# Hahn-echo factor of one flip-flopping nuclear pair

Two antiparallel nuclear spins that exchange their orientation change the magnetic field at a nearby electron spin if their hyperfine couplings differ. If the exchange happens during a Hahn echo, part of the echo can be lost. This page derives the echo factor of one such pair,

$$
L(\tau)=1-\frac{4b^2d^2}{w^4}\,\sin^4\!\frac{w\tau}{2},\qquad d=\frac{A_1-A_2}{2},\qquad w=\sqrt{b^2+d^2},
$$

and evaluates it for a model of a distant $^{29}$Si pair in silicon with 800 ppm of $^{29}$Si.

## Premises and conventions

- The electron spin has $S_z=\pm\tfrac12$. The nuclei 1 and 2 have spin 1/2 and equal Larmor frequencies $\omega_n$.
- Spin operators are dimensionless. Hamiltonians are divided by $\hbar$, so $b$, $A_1$ and $A_2$ are angular frequencies. They are real, and $b$ and $d$ are not both zero.
- In the frame rotating with the electron's drive, with a static detuning $\delta$, the Hamiltonian is

$$
H=\delta S_z+\omega_n(I_{1z}+I_{2z})+J I_{1z}I_{2z}+\frac b2\left(I_1^+I_2^-+I_1^-I_2^+\right)+S_z\left(A_1I_{1z}+A_2I_{2z}\right).
$$

- The electron starts in $(|{\uparrow}\rangle+|{\downarrow}\rangle)/\sqrt2$. It evolves freely for a time $\tau$, receives an instantaneous $\pi$ pulse, and evolves for another $\tau$. The echo is read at the total time $2\tau$.
- The pulse exchanges the electron states $|{\uparrow}\rangle$ and $|{\downarrow}\rangle$ and leaves the nuclei unchanged.
- The nuclear pair is initially unpolarised: its density matrix is $\rho_n=\mathbb 1/4$.

The echo factor $L$ is the electron coherence at $2\tau$ divided by its initial value.

## Step 1: the echo as an overlap of two nuclear evolutions

The Hamiltonian commutes with $S_z$. During free evolution the nuclei therefore evolve under $H_+$ if the electron is up and under $H_-$ if it is down. Write $U_\pm=e^{-iH_\pm\tau}$.

Take a nuclear state $|\psi\rangle$. Before the pulse, the joint state is

$$
\frac{1}{\sqrt2}\left(|{\uparrow}\rangle U_+|\psi\rangle+|{\downarrow}\rangle U_-|\psi\rangle\right).
$$

The pulse swaps the electron labels. The second interval then gives

$$
\frac{1}{\sqrt2}\left(|{\downarrow}\rangle U_-U_+|\psi\rangle+|{\uparrow}\rangle U_+U_-|\psi\rangle\right).
$$

The coherence between the two electron states is half the overlap of the attached nuclear states. Its initial value is 1/2. Averaging over the nuclear density matrix gives

$$
L=\mathrm{Tr}\left[\rho_n\,(U_+U_-)^\dagger\,U_-U_+\right].
$$

If $U_+$ and $U_-$ commute, the two products agree and $L=1$. Echo loss thus requires that the two nuclear Hamiltonians fail to commute.

## Step 2: terms that drop out

The detuning contributes the phases $e^{-i\delta\tau/2}$ and $e^{+i\delta\tau/2}$ to each of the two products, once each. They cancel.

The operator $K=\omega_n(I_{1z}+I_{2z})+JI_{1z}I_{2z}$ is the same for both electron states. The flip-flop term connects $|{\uparrow\downarrow}\rangle$ with $|{\downarrow\uparrow}\rangle$, and $K$ has the value $-J/4$ on both. Hence $K$ commutes with the flip-flop term. It also commutes with the hyperfine term, since both are diagonal. Each product in $L$ acquires the same factor $e^{-2iK\tau}$, and this factor cancels between the product and the adjoint of the other one.

What remains is

$$
H_\pm=\frac b2\left(I_1^+I_2^-+I_1^-I_2^+\right)\pm\frac12\left(A_1I_{1z}+A_2I_{2z}\right).
$$

## Step 3: parallel and antiparallel configurations

This Hamiltonian conserves $I_{1z}+I_{2z}$, so the parallel and antiparallel states can be treated separately.

**Parallel.** The flip-flop term gives zero on $|{\uparrow\uparrow}\rangle$ and $|{\downarrow\downarrow}\rangle$. On $|{\uparrow\uparrow}\rangle$ one has $H_\pm=\pm(A_1+A_2)/4$, and on $|{\downarrow\downarrow}\rangle$ the signs are reversed. In both cases $U_-U_+=U_+U_-=1$. These two states contribute an echo factor of 1.

**Antiparallel.** Use the basis $|{\uparrow\downarrow}\rangle$, $|{\downarrow\uparrow}\rangle$ and the Pauli matrices $\sigma_x,\sigma_y,\sigma_z$ in it. The flip-flop term has the off-diagonal element $b/2$. The hyperfine term has the diagonal elements $\pm(A_1-A_2)/4$ on the first state and the opposite values on the second. With $d=(A_1-A_2)/2$,

$$
H_\pm=\frac12\left(b\sigma_x\pm d\sigma_z\right).
$$

The pair behaves as a single pseudospin. It precesses at the angular frequency $w$ about one of two axes, chosen by the electron:

$$
\mathbf p=\frac{(b,0,d)}{w}\ \text{ for } H_+,\qquad \mathbf m=\frac{(b,0,-d)}{w}\ \text{ for } H_-.
$$

## Step 4: the two products

Let $c=\cos(w\tau/2)$ and $s=\sin(w\tau/2)$. Since $(\mathbf p\cdot\boldsymbol\sigma)^2=(\mathbf m\cdot\boldsymbol\sigma)^2=1$, the exponential series sums to

$$
U_+=c-is\,\mathbf p\cdot\boldsymbol\sigma,\qquad U_-=c-is\,\mathbf m\cdot\boldsymbol\sigma.
$$

The product rule $(\mathbf x\cdot\boldsymbol\sigma)(\mathbf y\cdot\boldsymbol\sigma)=\mathbf x\cdot\mathbf y+i(\mathbf x\times\mathbf y)\cdot\boldsymbol\sigma$ gives

$$
U_-U_+=q-i(\mathbf u+\mathbf v)\cdot\boldsymbol\sigma,\qquad U_+U_-=q-i(\mathbf u-\mathbf v)\cdot\boldsymbol\sigma,
$$

with

$$
q=c^2-s^2\,\mathbf m\cdot\mathbf p,\qquad \mathbf u=sc\,(\mathbf m+\mathbf p),\qquad \mathbf v=s^2\,\mathbf m\times\mathbf p.
$$

Reversing the order of the factors reverses the cross product and leaves the other terms unchanged. From the components of the axes,

$$
\mathbf u=\frac{2b\,sc}{w}\,\hat{\mathbf x},\qquad \mathbf v=-\frac{2bd\,s^2}{w^2}\,\hat{\mathbf y}.
$$

The vectors $\mathbf u$ and $\mathbf v$ are perpendicular. Unitarity of the product therefore reads $q^2+u^2+v^2=1$.

## Step 5: the overlap

Multiply the adjoint of the second product by the first:

$$
(U_+U_-)^\dagger U_-U_+=\left[q+i(\mathbf u-\mathbf v)\cdot\boldsymbol\sigma\right]\left[q-i(\mathbf u+\mathbf v)\cdot\boldsymbol\sigma\right].
$$

The part proportional to the unit matrix is $q^2+(\mathbf u-\mathbf v)\cdot(\mathbf u+\mathbf v)=q^2+u^2-v^2$. Unitarity turns this into $1-2v^2$. The remaining terms combine to

$$
(U_+U_-)^\dagger U_-U_+=1-2v^2-2iq\,\mathbf v\cdot\boldsymbol\sigma+2i(\mathbf u\times\mathbf v)\cdot\boldsymbol\sigma.
$$

Pauli matrices have zero trace. The average over the two antiparallel states is therefore

$$
L_{\rm anti}=1-2v^2=1-\frac{8b^2d^2}{w^4}\sin^4\frac{w\tau}{2}.
$$

An unpolarised pair is parallel with probability 1/2 and antiparallel with probability 1/2. Thus

$$
L=\frac12\cdot1+\frac12L_{\rm anti}=1-\frac{4b^2d^2}{w^4}\sin^4\frac{w\tau}{2}.
$$

This is the stated result.

### A pair prepared in one antiparallel state

For a pair that starts in $|{\uparrow\downarrow}\rangle$, the diagonal element of the overlap operator is needed instead of the trace. The term in $\mathbf v\cdot\boldsymbol\sigma$ has no diagonal element, because $\mathbf v$ points along $y$. The last term has one, and

$$
L_{\uparrow\downarrow}=1-\frac{8b^2d^2}{w^4}s^4-\frac{8i\,b^2d}{w^3}s^3c.
$$

For $|{\downarrow\uparrow}\rangle$ the imaginary part has the opposite sign. The unpolarised average removes it, which is why $L$ is real.

## Step 6: reading the result

**Limits.** If $b=0$, the nuclei do not exchange. If $d=0$, an exchange leaves the hyperfine field unchanged. In both cases $L=1$. The expression is symmetric under the exchange of $b$ and $d$ and independent of their signs.

**Depth.** The identity $w^4-4b^2d^2=(b^2-d^2)^2$ shows that $4b^2d^2/w^4\le1$. Hence $0\le L\le1$. The loss first reaches its maximum $4b^2d^2/w^4$ at $\tau=\pi/w$. The echo factor reaches zero there if $|b|=|d|$.

**Revival.** At $\tau=2\pi/w$ each interval holds one full precession, $U_\pm=-1$ in the antiparallel subspace, and $L$ returns to 1.

**Early loss.** Put $x=w\tau/2$. For small $x$, $\sin^4x=x^4(1-2x^2/3+\dots)$, so

$$
1-L=\frac{b^2d^2\tau^4}{4}\left(1-\frac{w^2\tau^2}{6}+\dots\right).
$$

The frequency $w$ cancels from the leading term. In terms of the total echo time $T=2\tau$, the leading loss is $b^2d^2T^4/64$.

The leading term can be bounded. For $x\ge0$, $x-x^3/6\le\sin x\le x$. If also $x^2<6$, the lower bound is non-negative, and Bernoulli's inequality gives $(1-x^2/6)^4\ge1-2x^2/3$. Therefore

$$
\frac{b^2d^2\tau^4}{4}\left(1-\frac{w^2\tau^2}{6}\right)\le1-L\le\frac{b^2d^2\tau^4}{4}.
$$

The relative error of the fourth-power law, measured against its own value, is at most $w^2\tau^2/6$.

## A second route to the early loss

The leading term also follows from the commutator of the two Hamiltonians. This route checks the prefactor without the full precession.

In the antiparallel subspace let $V_1=U_-U_+$ and $V_2=U_+U_-$. Both are unitary $2\times2$ matrices, so

$$
\mathrm{Tr}\left[(V_1-V_2)^\dagger(V_1-V_2)\right]=4-2\,\mathrm{Re}\,\mathrm{Tr}(V_2^\dagger V_1).
$$

Since $L_{\rm anti}=\tfrac12\mathrm{Tr}(V_2^\dagger V_1)$ is real, this means

$$
L_{\rm anti}=1-\frac14\mathrm{Tr}\left[(V_1-V_2)^\dagger(V_1-V_2)\right].
$$

The difference is $V_1-V_2=[U_-,U_+]$. Expanding $U_\pm=1-iH_\pm\tau+\dots$ gives $-\tau^2[H_-,H_+]$ to leading order. The commutator is

$$
[H_-,H_+]=\frac14[b\sigma_x-d\sigma_z,\;b\sigma_x+d\sigma_z]=\frac{bd}{2}[\sigma_x,\sigma_z]=-i\,bd\,\sigma_y.
$$

Hence $V_1-V_2=i\,bd\,\tau^2\sigma_y$ to this order, and $L_{\rm anti}=1-b^2d^2\tau^4/2$. The probability 1/2 of an antiparallel pair yields the early loss $b^2d^2\tau^4/4$, as before.

## Several independent pairs

Suppose that the bath consists of pairs labelled $j$, that no nucleus belongs to two pairs, that different pairs do not interact, and that their initial states are uncorrelated. Then $H_\pm$ is a sum of terms acting on different pairs. The operators $U_\pm$ factorise, and so does the trace:

$$
L_{\rm bath}=\prod_jL_j.
$$

Write $L_j=1-\ell_j$ with $0\le\ell_j\le1$. Induction over the factors gives $L_{\rm bath}\ge1-\sum_j\ell_j$. Together with the upper bound on each loss,

$$
1-L_{\rm bath}\le\frac{\tau^4}{4}\sum_jb_j^2d_j^2.
$$

## The flip-flop coupling from the dipole interaction

The illustration needs a value of $b$. Take two equal nuclei with gyromagnetic ratio $\gamma$ at a separation $r$, and let their connecting unit vector $\mathbf n$ make the angle $\theta$ with the magnetic field along $z$. The point-dipole interaction divided by $\hbar$ is

$$
H_{dd}=D\left[\mathbf I_1\cdot\mathbf I_2-3(\mathbf I_1\cdot\mathbf n)(\mathbf I_2\cdot\mathbf n)\right],\qquad D=\frac{\mu_0\gamma^2\hbar}{4\pi r^3}.
$$

The model keeps the secular part, which conserves $I_{1z}+I_{2z}$. The scalar product contributes $\tfrac12(I_1^+I_2^-+I_1^-I_2^+)$ to the flip-flop. The product of projections contributes $\tfrac14\sin^2\theta\,(I_1^+I_2^-+I_1^-I_2^+)$ before its factor $-3$. The total coefficient is

$$
\frac b2=D\left(\frac12-\frac34\sin^2\theta\right)=\frac D4(3\cos^2\theta-1),
$$

so that

$$
b=\frac D2(3\cos^2\theta-1).
$$

The secular part also contains $D(1-3\cos^2\theta)I_{1z}I_{2z}$. This is the $J$ term, which Step 2 removed from the echo.

## Numerical illustration: a distant pair at 800 ppm

The model pair lies along the field, so $\theta=0$ and $b=D$. The following inputs specify it:

| Quantity | Value | Status |
|---|---|---|
| $^{29}$Si fraction | 800 ppm | given |
| Density of silicon sites | 5 × 10²² cm$^{-3}$ | assumed |
| Magnitude of $\gamma/2\pi$ | 8.5 MHz/T | assumed |
| $A_1/2\pi$ | 12 Hz | assumed |
| $A_2/2\pi$ | 8 Hz | assumed |
| Pulse interval $\tau$ | 50 ms | given |

The two assumed hyperfine couplings represent the pair's distance from the electron.

**Separation.** The density of $^{29}$Si nuclei is $n=$ 4.00 × 10¹⁹ cm$^{-3}$. The model sets the separation within the pair to $r=n^{-1/3}$, the edge of a cube that holds one such nucleus on average. This gives $r=$ 2.92 nm.

**Frequencies.** The dipole formula gives $b/2\pi=$ 0.191 Hz. The hyperfine couplings give $d/2\pi=$ 2 Hz. The pseudospin therefore precesses at $w/2\pi=$ 2.01 Hz.

**Echo.** At the chosen interval the total echo time is 100 ms. The full formula gives a loss $1-L=$ 3.34 × 10⁻⁴, or $L=$ 0.999666. The fourth-power law gives a loss of 3.57 × 10⁻⁴. The full loss is smaller, and the relative difference respects the bound $w^2\tau^2/6=$ 0.0664.

**Largest loss.** The same pair reaches its maximum loss of 0.0360 at $\tau=\pi/w=$ 249 ms.

The pulse interval $\tau$ is varied in the plot of the loss $1-L$, with $b/2\pi=$ 0.191 Hz and $d/2\pi=$ 2 Hz held fixed. At short intervals the full formula and the fourth-power law nearly coincide. The full loss then bends away, peaks at the marked $\tau=\pi/w$ and falls again, while the fourth-power law keeps rising.

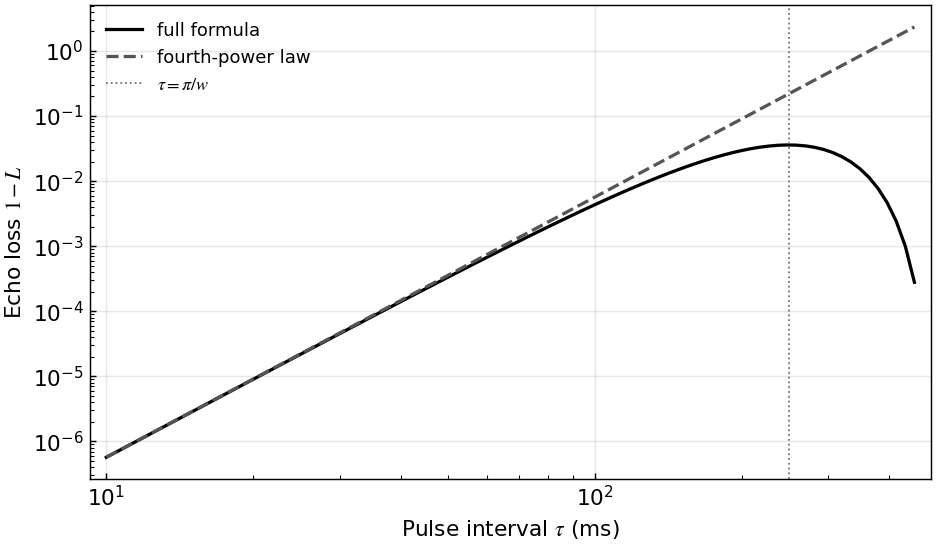

With $r=n^{-1/3}$, the coupling $b$ is proportional to $n$. At fixed $d$, $\tau$ and $\theta$, the early loss $b^2d^2\tau^4/4$ of this model pair therefore scales as the square of the $^{29}$Si fraction.